# Loss-limited resolution of a near-field superlens

## Statement

A slab of thickness $d$ and relative permittivity $\varepsilon_m=-\varepsilon_h+i\varepsilon''$ lies in a lossless host of permittivity $\varepsilon_h>0$. In the quasi-static limit, and for $\varepsilon''\ll\varepsilon_h$, its resolution is set by the wavenumber

$$q_c=\frac1d\ln\frac{2\varepsilon_h}{\varepsilon''},\qquad \Lambda_c=\frac{2\pi}{q_c}=\frac{2\pi d}{\ln(2\varepsilon_h/\varepsilon'')} .$$

To leading order in the loss, three properties hold:

- The field amplitude carried from object plane to image plane has fallen to one half at the period $\Lambda_c$.
- The gain across the slab itself is largest at $\Lambda_c$.
- The slab amplifies down to the period $\Lambda_c/2$.

Problems 1 to 4 derive the forms valid for any $\varepsilon''>0$, Problem 5 takes the small-loss limit, and Problem 6 applies the result to a film 20 nm thick.

**Conventions.** Fields vary as $e^{iqx-i\omega t}$ with real $q>0$, so $\varepsilon''>0$ means absorption. All media are nonmagnetic, and the magnetic field points along $y$ (p polarisation). The vacuum wavenumber is $k_0=2\pi/\lambda$. The slab fills $0<z<d$. The object plane lies at $z=-a$ and the image plane at $z=2d-a$, with $0\le a\le d$, so that they are $2d$ apart. Transfer is the transmitted amplitude in the image plane divided by the incident amplitude in the object plane. A period is that of the field component, $\Lambda=2\pi/q$. The abbreviations are

$$\delta=\varepsilon''/\varepsilon_h,\qquad u=e^{qd}.$$

## Problem 1. Transmission of one evanescent component

Find the amplitude $t$ at $z=d$ produced by an incident evanescent wave of unit amplitude at $z=0$, for $q^2>\varepsilon_hk_0^2$. Then find the transfer $T$ from object plane to image plane.

### Solution

**Answer.** With $\kappa_j=\sqrt{q^2-\varepsilon_jk_0^2}$, $\operatorname{Re}\kappa_j>0$, and $p_j=\kappa_j/\varepsilon_j$ for $j=h,m$,

$$t=\frac{4p_mp_h}{(p_m+p_h)^2e^{\kappa_md}-(p_m-p_h)^2e^{-\kappa_md}},\qquad T=t\,e^{-\kappa_hd}.$$

**Proof.** In each medium Maxwell's equations give $\partial_z^2H_y=\kappa_j^2H_y$, and $E_x$ is proportional to $\varepsilon_j^{-1}\partial_zH_y$. The field therefore has the form

$$H_y=\begin{cases}e^{-\kappa_hz}+r\,e^{\kappa_hz}, & z<0\\ A\,e^{-\kappa_mz}+B\,e^{\kappa_mz}, & 0<z<d\\ t\,e^{-\kappa_h(z-d)}, & z>d.\end{cases}$$

Continuity of $H_y$ and $E_x$ at $z=0$ requires

$$1+r=A+B,\qquad p_h(1-r)=p_m(A-B).$$

At $z=d$ it requires

$$Ae^{-\kappa_md}+Be^{\kappa_md}=t,\qquad p_m\left(Ae^{-\kappa_md}-Be^{\kappa_md}\right)=p_ht.$$

The second pair yields

$$A=\frac{p_m+p_h}{2p_m}\,t\,e^{\kappa_md},\qquad B=\frac{p_m-p_h}{2p_m}\,t\,e^{-\kappa_md}.$$

Eliminating $r$ from the first pair leaves $2p_h=(p_m+p_h)A-(p_m-p_h)B$. Inserting $A$ and $B$ gives the stated $t$.

The denominator has no zero for $\varepsilon''>0$. A zero would mean a field without incident wave that decays on both sides, yet absorbs power in the slab in proportion to $\varepsilon''\int|\mathbf E|^2dz$. Nothing would supply that power.

The incident wave has amplitude $e^{\kappa_ha}$ in the object plane, and the transmitted wave has amplitude $t\,e^{-\kappa_h(d-a)}$ in the image plane. Their ratio is $t\,e^{-\kappa_hd}$, independent of $a$. Since $E_x/H_y$ is the same for both waves, $T$ also holds for the amplitude of $E_x$. $\square$

## Problem 2. The quasi-static transfer function

Take the limit $k_0\to0$ at fixed $q$ and $d$, and insert the matched permittivity $\varepsilon_m=-\varepsilon_h+i\varepsilon''$.

### Solution

**Answer.**

$$T(q)=\left[1+\frac{\delta^2\left(e^{2qd}-1\right)}{4(1-i\delta)}\right]^{-1}.$$

**Proof.** In the limit both $\kappa_h$ and $\kappa_m$ become $q$, so $p_j\to q/\varepsilon_j$. Multiplying numerator and denominator of $t$ by $\varepsilon_m^2\varepsilon_h^2/q^2$ gives

$$t=\frac{4\varepsilon_m\varepsilon_h}{(\varepsilon_m+\varepsilon_h)^2u-(\varepsilon_m-\varepsilon_h)^2u^{-1}},\qquad T=\frac tu=\frac{4\varepsilon_m\varepsilon_h}{(\varepsilon_m+\varepsilon_h)^2u^2-(\varepsilon_m-\varepsilon_h)^2}.$$

Matching means

$$\varepsilon_m=-\varepsilon_h(1-i\delta),\qquad \varepsilon_m+\varepsilon_h=i\delta\varepsilon_h,\qquad \varepsilon_m-\varepsilon_h=-\varepsilon_h(2-i\delta).$$

Hence

$$T=\frac{4(1-i\delta)}{\delta^2u^2+(2-i\delta)^2}.$$

Because $(2-i\delta)^2=4(1-i\delta)-\delta^2$, the denominator equals $4(1-i\delta)+\delta^2(u^2-1)$. Division by $4(1-i\delta)$ gives the answer. $\square$

For $\delta\to0$ at fixed $q$ the transfer tends to 1, so each fixed Fourier component is restored in the image plane. At fixed $\delta>0$ the term $\delta^2e^{2qd}$ grows with $q$ and suppresses fine detail.

## Problem 3. The half-transfer period

Show that $|T|$ falls steadily with $q$, and find the wavenumber $q_h$ at which $|T|=1/2$.

### Solution

**Answer.**

$$q_h=\frac1{2d}\ln\left[1+\frac{4\left(\sqrt{4+3\delta^2}-1\right)}{\delta^2}\right],\qquad \Lambda_h=\frac{2\pi}{q_h}.$$

**Proof.** Put $X=\delta^2(u^2-1)/4$, which is zero at $q=0$ and increases with $q$. Problem 2 then reads $T=(1-i\delta)/(1+X-i\delta)$, so that

$$|T|^2=\frac{1+\delta^2}{(1+X)^2+\delta^2}.$$

This equals 1 at $X=0$ and decreases as $X$ grows. There is thus one half-transfer point. The condition $|T|^2=1/4$ becomes

$$(1+X)^2=4+3\delta^2,\qquad X=\sqrt{4+3\delta^2}-1.$$

Solving $u^2=1+4X/\delta^2$ for $q$ gives $q_h$. $\square$

Periods longer than $\Lambda_h$ reach the image plane with more than half their amplitude, and shorter periods with less.

## Problem 4. Gain across the slab and the smallest amplified period

The gain $|t|$ compares the amplitude leaving the slab at $z=d$ with the amplitude incident at $z=0$. Find its maximum and the range of $q$ in which it exceeds 1.

### Solution

**Answer.** The gain is largest at

$$q_p=\frac1{2d}\ln\left(1+\frac4{\delta^2}\right),\qquad |t|_{\max}=\frac{\sqrt{1+\delta^2}}{\delta}.$$

It exceeds 1 for $0<q<2q_p$. The limit of amplification is therefore the period

$$\Lambda_1=\frac{\pi}{q_p}=\frac{2\pi d}{\ln(1+4/\delta^2)} .$$

**Proof.** Since $t=uT$, Problem 3 gives

$$\frac{1+\delta^2}{|t|^2}=\frac{(1+X)^2+\delta^2}{u^2}.$$

Let $b=\delta^2/4$, so $1+X=1-b+bu^2$ and $\delta^2=4b$. Expanding the square, and using $(1-b)^2+4b=(1+b)^2$, leads to

$$\frac{1+\delta^2}{|t|^2}=b^2u^2+\frac{(1+b)^2}{u^2}+2b(1-b).$$

The first two terms are equal when $u^2=(1+b)/b=1+4/\delta^2$, which is the point $q=q_p$. Measured from there,

$$\frac{1+\delta^2}{|t|^2}=2b\left[(1+b)\cosh\big(2(q-q_p)d\big)+1-b\right].$$

The right side is smallest at $q=q_p$, where it equals $4b=\delta^2$. This proves the maximum.

The expression is even in $q-q_p$ and rises with $|q-q_p|$. At $q=0$ one has $u=1$ and $T=1$, hence $|t|=1$. By symmetry $|t|=1$ again at $q=2q_p$, and $|t|>1$ in between. $\square$

Amplification across the slab and faithful transfer to the image plane are thus different criteria. Past $q_p$ the slab still amplifies up to $2q_p$, but its gain falls while the decay in the host that it must offset continues to grow.

## Problem 5. The small-loss law and its scaling

Reduce $q_h$ and $q_p$ to a common form for $\varepsilon''\ll\varepsilon_h$. State how the period $\Lambda_c$ responds to thickness and loss.

### Solution

**Answer.** Both $q_hd$ and $q_pd$ approach $\ln(2\varepsilon_h/\varepsilon'')$ as $\varepsilon''/\varepsilon_h\to0$, so

$$\Lambda_h\simeq\Lambda_c,\qquad \Lambda_1\simeq\frac{\Lambda_c}2,\qquad \Lambda_c=\frac{2\pi d}{\ln(2\varepsilon_h/\varepsilon'')}.$$

At fixed permittivities $\Lambda_c$ is proportional to $d$. At fixed $d$, halving $\Lambda_c$ requires the ratio $\varepsilon''/(2\varepsilon_h)$ to be replaced by its square.

**Proof.** Taking the factor $4/\delta^2$ out of each logarithm gives

$$q_hd=\ln\frac2\delta+\frac12\ln\left(\sqrt{4+3\delta^2}-1+\frac{\delta^2}4\right),$$

$$q_pd=\ln\frac2\delta+\frac12\ln\left(1+\frac{\delta^2}4\right).$$

The arguments of the last logarithms tend to 1 as $\delta\to0$, so those logarithms vanish while $\ln(2/\delta)$ grows without bound. The ratios $\Lambda_h/\Lambda_c$ and $2\Lambda_1/\Lambda_c$ therefore tend to 1.

For $\delta>0$ both arguments exceed 1. Hence, for $\delta<2$, where $\Lambda_c$ is positive, $\Lambda_h<\Lambda_c$ and $2\Lambda_1<\Lambda_c$: the small-loss law gives the longer period in both cases.

The thickness enters $\Lambda_c$ as a prefactor. Doubling $\ln(2/\delta)$ at fixed $d$ means replacing $2/\delta$ by $(2/\delta)^2$, which is the stated squaring of $\delta/2$. $\square$

## Problem 6. A film 20 nm thick at 340 nm

A silver film of thickness 20 nm, used at a vacuum wavelength of 340 nm, is represented by a model slab. The host permittivity is assumed to be $\varepsilon_h$ = 1, the slab is assumed to be matched, $\operatorname{Re}\varepsilon_m=-\varepsilon_h$, and its loss is assumed to be $\varepsilon''$ = 0.4. Find the half-transfer period, the smallest amplified period, the effect of a lower loss, and the change caused by the finite wavelength.

### Solution

**Answer.** The small-loss law gives $\Lambda_c$ = 78.1 nm. The quasi-static formula of Problem 3 gives $\Lambda_h$ = 74.7 nm, and amplification across the slab ends at $\Lambda_1$ = 38.6 nm. These values belong to the model slab, since they rest on its assumed permittivities.

**Resolution and gain.** Here $\delta$ = 0.400, and Problem 3 gives $q_hd$ = 1.68. The largest gain, from Problem 4, is 2.69, reached at the period $2\pi/q_p$ = 77.1 nm.

With the slab replaced by host, the quasi-static amplitude would decay as $e^{-2qd}$ between the same two planes. At $q_h$ this factor is 0.0346, against one half with the slab.

**Lower loss.** Two further assumed values of $\varepsilon''$, at the same thickness and host permittivity, give the following periods.

| $\varepsilon''$ | $\Lambda_c$ (nm) | $\Lambda_h$ (nm) | $\Lambda_1$ (nm) |
|---|---|---|---|
| 0.4 | 78.1 | 74.7 | 38.6 |
| 0.2 | 54.6 | 54.1 | 27.2 |
| 0.08 | 39.0 | 39.0 | 19.5 |

From the first row to the last, $\varepsilon''/(2\varepsilon_h)$ goes from 0.200 to its square, 0.0400. The period $\Lambda_c$ is halved, as Problem 5 requires.

$\varepsilon''$ is varied on a logarithmic axis in the figure, which shows the quasi-static periods $\Lambda_h$ and $\Lambda_1$ with their small-loss forms $\Lambda_c$ and $\Lambda_c/2$, for a matched slab with $d$ = 20 nm and $\varepsilon_h$ = 1. Each pair of curves merges at low loss, while towards high loss the small-loss law gives increasingly too long a period, more so for half transfer than for the end of amplification.

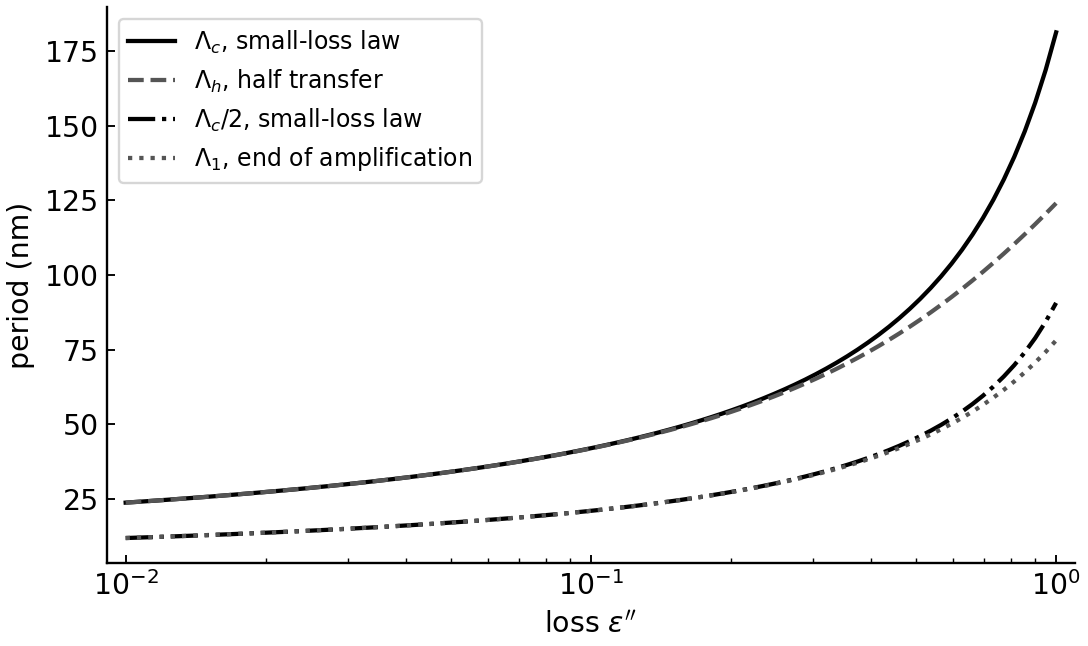

**Finite wavelength.** For the first row, $q_h/k_0$ = 4.55. The formula of Problem 1, which keeps $k_0$, gives $|T|$ = 0.533 at $q_h$ in place of one half. Solving $|T|=1/2$ with that formula near $q_h$ gives the period 72.3 nm. It differs from the quasi-static $\Lambda_h$ by 3.2 percent of $\Lambda_h$.